# Fixed energy and fixed particle number: comments on the ensemble corrections

**Conventions.** $N$ classical identical atoms occupy a periodic volume $V$, with $n=N/V$. Forces are short-ranged and do not depend on density, the state is a single phase away from a critical point, and total momentum is unconstrained. $E$ is the total energy, $U(T)=\langle E\rangle_{NVT}$, and $C_V=dU/dT$ is the heat capacity of the whole system. $NVE$ and $NVT$ averages are compared at $E=U(T)$. Observables are phase functions without explicit dependence on $T$, $E$ or $\mu$. The cumulants of $E$ (canonical) and of $N$ (grand canonical) are taken to be proportional to system size.

## Comment 1. On "the average shifts by half a variance times a second derivative"

**Problem.** Derive the difference between $\langle A\rangle_{NVT}$ and $\langle A\rangle_{NVE}$ to first order in $1/N$. State whose derivative appears, and rewrite it with temperature derivatives.

**Solution.** Write $A(E)=\langle A\rangle_{NVE}$. The canonical ensemble is a mixture of microcanonical ones with energy density $p(E)\propto\Omega(E)e^{-E/k_BT}$, where $\Omega$ is the density of states. Hence

$$\langle A\rangle_{NVT}=\int p(E)\,A(E)\,dE .$$

Expand $A(E)$ about $U$. The linear term vanishes because $U$ is the mean of $p$. The variance follows from $\ln Z$ with $\beta=1/k_BT$:

$$\langle\delta E^2\rangle=\frac{\partial^2\ln Z}{\partial\beta^2}=-\frac{\partial U}{\partial\beta}=k_BT^2C_V .$$

Therefore

$$\langle A\rangle_{NVT}=A(U)+\tfrac12k_BT^2C_V\,A''(U)+\dots$$

The derivative acts on the microcanonical function, at fixed $N$ and $V$.

To count orders, let $A(E)=N^a\varphi(E/N)$ with smooth $\varphi$. Each energy derivative brings a factor $1/N$, and $C_V\propto N$, so the displayed shift is of relative order $1/N$. The third central moment is of order $N$ and multiplies $A'''$. The fourth is of order $N^2$ and multiplies $A''''$. Both terms are of relative order $1/N^2$.

At this order $A$ in the correction may be replaced by its canonical average. With $d/dE=C_V^{-1}\,d/dT$,

$$\langle A\rangle_{NVE}=\langle A\rangle_{NVT}-\frac{k_BT^2}{2}\frac{d}{dT}\left[\frac{1}{C_V}\frac{d\langle A\rangle_{NVT}}{dT}\right].$$

The factor $1/C_V$ stands inside the outer derivative.

*Check.* Let $\Omega\propto E^{\nu-1}$, so that $U=\nu k_BT$ and $C_V=\nu k_B$. For $A=\sqrt E$ the formula gives

$$\frac{\langle\sqrt E\rangle_{NVT}}{\sqrt U}=1+\frac{\nu(k_BT)^2}{2}\left(-\frac{1}{4U^2}\right)=1-\frac1{8\nu}.$$

The integral over $p(E)$ at $\nu=$ 150 gives $\nu$ times the relative shift as −0.1249, against $-1/8$.

## Comment 2. On "fluctuations differ at leading order"

**Problem.** The mean shifts by a relative $1/N$. Show why the covariance of two extensive observables changes by a finite fraction, and find the change.

**Solution.** Split the canonical covariance according to energy:

$$\langle\delta A\,\delta B\rangle_{NVT}=\int p(E)\,\langle\delta A\,\delta B\rangle_{NVE}\,dE+\mathrm{cov}_p\big[A(E),B(E)\big].$$

This is an identity. The first term collects the scatter inside each energy shell. The second collects the motion of the shell averages as the energy varies.

By Comment 1, the first term equals the microcanonical covariance at $E=U$ up to a relative $1/N$. In the second, linearise the shell averages:

$$\mathrm{cov}_p[A(E),B(E)]=A'(U)B'(U)\,k_BT^2C_V+O(1).$$

For extensive $A$ and $B$ the slopes $A'$ and $B'$ are of order one, so this term is of order $N$. The covariance itself is of order $N$ too. A mean of order $N$ is thus corrected by a term of order one, whereas a covariance of order $N$ is corrected by a term of order $N$.

Since $A'(U)=C_V^{-1}\,d\langle A\rangle/dT$ at leading order,

$$\langle\delta A\,\delta B\rangle_{NVE}=\langle\delta A\,\delta B\rangle_{NVT}-\frac{k_BT^2}{C_V}\frac{d\langle A\rangle}{dT}\frac{d\langle B\rangle}{dT}.$$

*Check.* Set $B=E$. The canonical identity $\langle\delta A\,\delta E\rangle_{NVT}=k_BT^2\,d\langle A\rangle/dT$ makes the right side zero, as a fixed energy demands.

## Comment 3. On "the kinetic energy reveals the heat capacity"

**Problem.** Find $\langle\delta K^2\rangle_{NVE}$ for the kinetic energy $K$, and test it on a system whose microcanonical distribution is known.

**Solution.** In the canonical ensemble $K$ is a sum of $3N$ independent quadratic terms. Each has mean $k_BT/2$ and variance $(k_BT)^2/2$, so

$$\langle K\rangle=\tfrac32Nk_BT,\qquad \langle\delta K^2\rangle_{NVT}=\tfrac32N(k_BT)^2.$$

With $d\langle K\rangle/dT=\tfrac32Nk_B$, Comment 2 gives

$$\langle\delta K^2\rangle_{NVE}=\frac{3N}{2}(k_BT)^2\left[1-\frac{3Nk_B}{2C_V}\right].$$

If $w$ denotes the ratio of the $NVE$ variance to $\tfrac32N(k_BT)^2$, then $C_V=\tfrac32Nk_B/(1-w)$.

*Check.* Let the potential energy be a sum of $M$ quadratic terms in independent coordinates. Put $a=3N/2$ and $b=M/2$, so $C_V=(a+b)k_B$. At fixed $E$ the kinetic share $x=K/E$ has a density proportional to $x^{a-1}(1-x)^{b-1}$. Its variance is $ab/[(a+b)^2(a+b+1)]$. With $E=(a+b)k_BT$,

$$\langle\delta K^2\rangle_{NVE}=(k_BT)^2\frac{ab}{a+b+1}.$$

The general formula gives $(k_BT)^2\,a[1-a/(a+b)]=(k_BT)^2\,ab/(a+b)$. The two differ by a relative $1/(a+b+1)$, which is of order $1/N$.

The canonical average of the shell variance can also be done in closed form. Since $\langle E^2\rangle=(a+b)(a+b+1)(k_BT)^2$, it equals $(k_BT)^2ab/(a+b)$. Adding the variance of the shell means, $(k_BT)^2a^2/(a+b)$, restores the canonical value $a(k_BT)^2$.

## Comment 4. On "at fixed $N$ the pair correlation does not tend to one"

**Problem.** Transfer the argument from energy to particle number. Find the fixed-$N$ pair correlation function $g_N(r)$ and its value at large $r$.

**Solution.** Define $g_N$ by $\rho_N^{(2)}(r)=n^2g_N(r)$, where $\rho_N^{(2)}$ is the density of ordered pairs of distinct atoms. Let $g(r)$ be the infinite-system function at the same $n$ and $T$, and let $h=g-1$ decay exponentially. The box is taken to be much longer than the decay length, so that the grand-canonical pair density in it is $n^2g(r)$ for $r\le L/2$.

The grand-canonical ensemble mixes systems of different $N$ at fixed $V$ and $T$. The width of the mixture is

$$\langle\delta N^2\rangle=k_BT\left(\frac{\partial N}{\partial\mu}\right)_{T,V}=N\,S_0,\qquad S_0=k_BT\left(\frac{\partial n}{\partial P}\right)_T=nk_BT\chi_T .$$

The second step uses $dP=n\,d\mu$ at constant $T$, and $\chi_T$ is the isothermal compressibility. The expansion of Comment 1, now in $N$, reads

$$n^2g(r)=n^2g_N(r)+\frac{NS_0}{2}\frac{\partial^2}{\partial N^2}\big[n^2g(r)\big]+\dots$$

At fixed $V$, $\partial^2/\partial N^2=V^{-2}\,\partial^2/\partial n^2$. Division by $n^2$ yields

$$g_N(r)=g(r)-\frac{S_0}{2N}\frac{\partial^2}{\partial n^2}\big[n^2g(r)\big]_T+O(N^{-2}).$$

The factor $n^2$ belongs inside the derivative, because the averaged phase function is the pair density and not $g$. At large $r$, $g\to1$ and the second derivative equals 2:

$$g_N(r)\to1-\frac{S_0}{N}.$$

*A change of convention.* Some definitions divide the pair density by $N(N-1)/V^2$ instead of $n^2$. The function is then $\tilde g_N=g_N/(1-1/N)$, with the tail

$$\tilde g_N(r)\to1+\frac{1-S_0}{N}+O(N^{-2}).$$

For $S_0<1$ the first convention puts the tail below one and the second puts it above one.

## Comment 5. On "$S(k\to0)$ gives the compressibility, yet $S(0)$ vanishes"

**Problem.** Reconcile the two statements at fixed $N$. Then find what a real-space integral of $g_N-1$ yields when it is cut off at a finite radius.

**Solution.** For wave vectors $\mathbf k$ of the periodic box define

$$S_N(\mathbf k)=1+n\int_V\big[g_N(r)-1\big]e^{-i\mathbf k\cdot\mathbf r}\,d\mathbf r .$$

An atom has $N-1$ partners, so $n\int_Vg_N\,d\mathbf r=N-1$ and $S_N(0)=0$.

Insert Comment 4 with $g=1+h$. The second derivative splits into a constant 2 and a short-ranged part $\partial^2(n^2h)/\partial n^2$. The constant contributes $-S_0$ at $\mathbf k=0$ and nothing at any other box wave vector. With $S(k)=1+n\hat h(k)$, where $\hat h$ is the Fourier transform of $h$, the short-ranged part gives

$$S_N(\mathbf k)=S(k)-\frac{nS_0}{2N}\frac{\partial^2[nS(k)]}{\partial n^2}+O(N^{-2}),\qquad\mathbf k\ne0 .$$

The fixed-$N$ constraint thus removes the single point $\mathbf k=0$ at leading order. The limit taken through nonzero wave vectors of ever larger boxes is $S_0$.

At $\mathbf k=0$ the leading terms cancel, $S_0-S_0=0$, but a term of order $1/N$ is left from the short-ranged part. A constant $c/N^2$ in the tail of $g_N$ integrates to $nVc/N^2=c/N$, which is of the same order. Assume that each order of $g_N$ consists of a constant and a short-ranged function. The sum rule then fixes $c=\tfrac12nS_0\,\partial^2(nS_0)/\partial n^2$. The tail becomes

$$g_N\to1-\frac{s_N}{N},\qquad s_N=S_0-\frac{nS_0}{2N}\frac{\partial^2(nS_0)}{\partial n^2},$$

up to terms of order $N^{-3}$.

Now integrate over a region of volume $v$ around the atom, large enough to contain the short-ranged part. That part, together with the leading 1, sums to $s_N$. The constant tail removes $nv\,s_N/N=s_N\,v/V$. So

$$1+n\int_v(g_N-1)\,d\mathbf r=s_N\left(1-\frac vV\right).$$

The tail is of order $1/N$ at each point, but its integral is a finite fraction of the compressibility.

## Comment 6. On the factors, tested where interactions matter

**Problem.** Take $N$ hard rods of length $\sigma$ on a ring of length $L$. Compute $g_N$ directly and compare it with Comments 4 and 5.

**Solution.** The free length is $\ell=L-N\sigma$. All allowed configurations have equal weight. With one rod fixed, the $N$ gaps are therefore the spacings cut from $[0,\ell]$ by $N-1$ independent uniform points. The $j$-th neighbour sits at $r=j\sigma+x$, where $x$ is the position of the $j$-th point in order. Hence

$$n\,g_N(r)=\sum_{j=1}^{N-1}\frac{(N-1)!}{(j-1)!\,(N-j-1)!}\,\frac{x_j^{\,j-1}(\ell-x_j)^{N-j-1}}{\ell^{N-1}},\qquad x_j=r-j\sigma,$$

with terms kept for $0<x_j<\ell$. The pressure $P=nk_BT/(1-n\sigma)$ gives $S_0=(1-n\sigma)^2$.

*Near contact.* For $\sigma<r<2\sigma$ the first neighbour alone contributes. Set $z=n(r-\sigma)/(1-n\sigma)$. Then

$$g_N=\frac{1-1/N}{1-n\sigma}\left(1-\frac zN\right)^{N-2},\qquad g=\frac{e^{-z}}{1-n\sigma}.$$

Expansion in $1/N$ gives

$$N(g_N-g)\to\frac{e^{-z}}{1-n\sigma}\left(-1+2z-\frac{z^2}{2}\right).$$

Differentiating $n^2g$ twice with respect to $n$ at fixed $r$ and multiplying by $-S_0/2$ gives the same expression.

*In the tail.* Take $N=20$ and $n\sigma=1/2$, so $L=40\sigma$ and $S_0=1/4$. At $r=L/2$ the sum yields $N(1-g_N)=$ 0.25308. Comment 5 predicts $s_N=$ 0.25312.

*In the integral.* Count the neighbours within $R=L/4$ on both sides. The $j$-th neighbour lies within $R$ when at least $j$ of the $N-1$ points fall below $R-j\sigma$, which is a binomial probability. The region has $v/V=1/2$. The direct count gives 0.12654 for $1+n\int_v(g_N-1)\,dr$, and $s_N/2$ is 0.12656.

The direct count of neighbours within $R$ on both sides is plotted for cut-offs from contact, $R=\sigma$, to $R=L/4$, with $N=$ 20 and $n\sigma=1/2$ held fixed. After the initial swings from the nearest neighbours it follows the line $s_N(1-v/V)$. It does not settle at $S_0$ but keeps falling as the region grows.

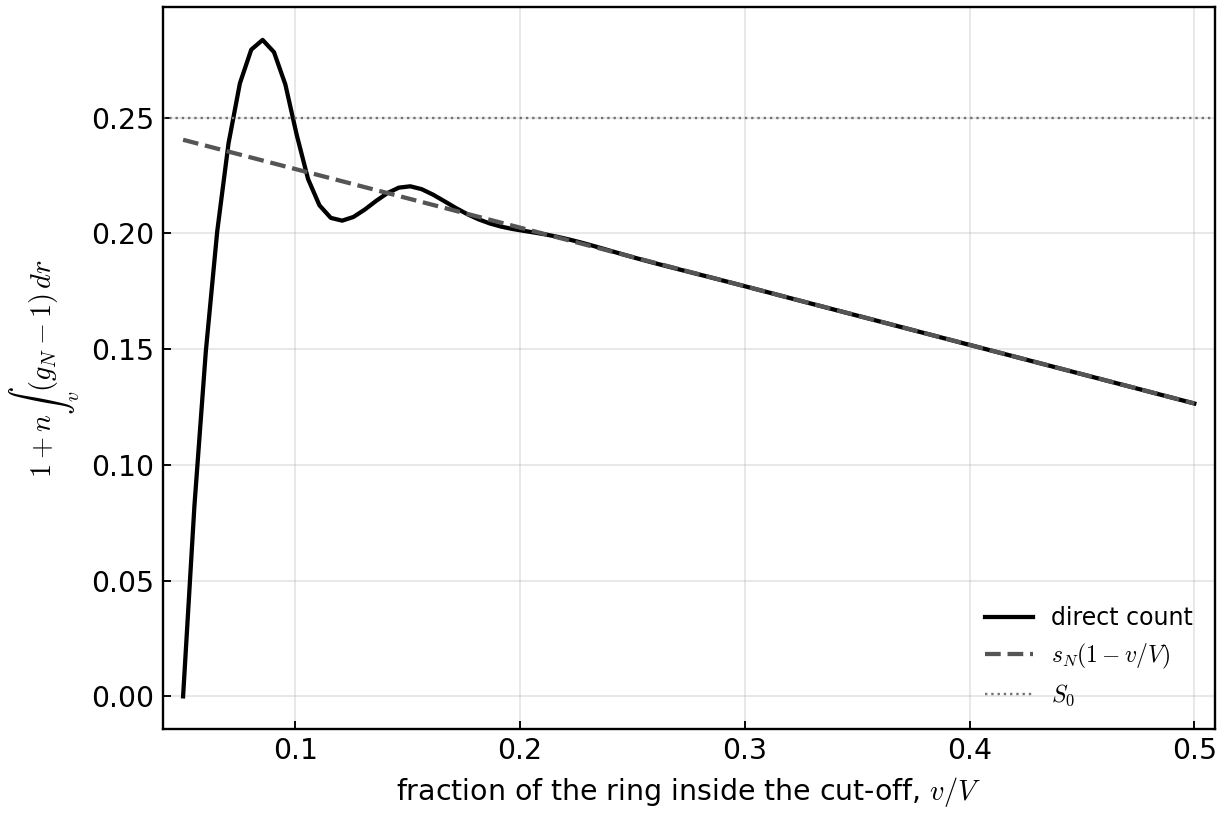

## Comment 7. On the tail and the small-$k$ limit in a molten metal line

**Problem.** A monatomic model melt of a metal line is simulated at fixed $N$, $V$ and $E$ in a cubic box, with $N=$ 1000 atoms and $E$ chosen so that $T=$ 1400 K. Its assumed number density is 0.075 Å$^{-3}$ and its assumed isothermal bulk modulus is $B=1/\chi_T=$ 7 × 10¹⁰ Pa. Find the tail of $g(r)$, decide whether fixing $E$ alters it, and obtain $S(k\to0)$.

**Solution.**

*Effect of fixed energy.* Apply Comment 1 to the pair density at large $r$, whose canonical value is $n^2(1-S_0/N)$. At fixed $N$ and $V$ the prefactor $n^2$ does not depend on $E$. The remaining term $S_0/N$ is a function of $E/N$ divided by $N$, so its second energy derivative is of order $N^{-3}$. Multiplied by $C_V\propto N$, it changes the tail by order $N^{-2}$. To order $1/N$ the tail of the $NVE$ run is therefore $1-S_0/N$, with the isothermal compressibility in $S_0$. At short distances fixing $E$ adds

$$-\frac{k_BT^2}{2}\frac{\partial}{\partial T}\left[\frac1{C_V}\frac{\partial g}{\partial T}\right]_{N,V},$$

which is also of order $1/N$ and vanishes at large $r$, where $g\to1$ at every temperature.

*Size of the tail.* For the model melt

$$S_0=\frac{nk_BT}{B}$$

is 0.0207. The tail lies below one by $S_0/N=$ 2.07 × 10⁻⁵. If the pair density is divided by $N(N-1)/V^2$, the tail lies above one by $(1-S_0)/N=$ 9.79 × 10⁻⁴.

*Real-space route.* Let the short-ranged part be contained in the sphere of radius $L/2$. This sphere fills the fraction $v/V=\pi/6$ of the cube. To leading order the integrals up to $L/2$ are:

| Quantity | Expression | Value |
|---|---|---|
| Infinite system | $S_0$ | 0.0207 |
| From $g_N$ | $S_0(1-\pi/6)$ | 0.00987 |
| From $\tilde g_N$ | $S_0+(1-S_0)\pi/6$ | 0.533 |

The last row follows from the tail $(1-S_0)/N$ integrated over $v$. The integral of $g_N$ returns less than half of $S_0$, and that of $\tilde g_N$ returns more than ten times $S_0$. The correction is to divide the first integral by $1-\pi/6$. For the second, $\tilde g_N$ is first multiplied by $1-1/N$, which turns it into $g_N$. The fraction $\pi/6$ does not depend on $N$, so a larger cube integrated to its own half-length keeps the same relative error.

*Wave-vector route.* The box edge is $L=(N/n)^{1/3}=$ 23.7 Å, and the smallest nonzero wave number is $k_1=2\pi/L=$ 0.265 Å$^{-1}$. The point $k=0$ is discarded, since $S_N(0)=0$ carries no information on $\chi_T$. Because $h$ decays exponentially, $S(k)=S_0+\alpha k^2+\gamma k^4+\dots$ near $k=0$. The next shell of the cubic box has $k_2^2=2k_1^2$, so

$$2S(k_1)-S(k_2)=S_0-2\gamma k_1^4+\dots$$

This combination removes the quadratic term. The constant tail of $g_N$ does not enter it, and the remaining ensemble correction is of order $1/N$. The compressibility follows as $\chi_T=S_0/(nk_BT)$.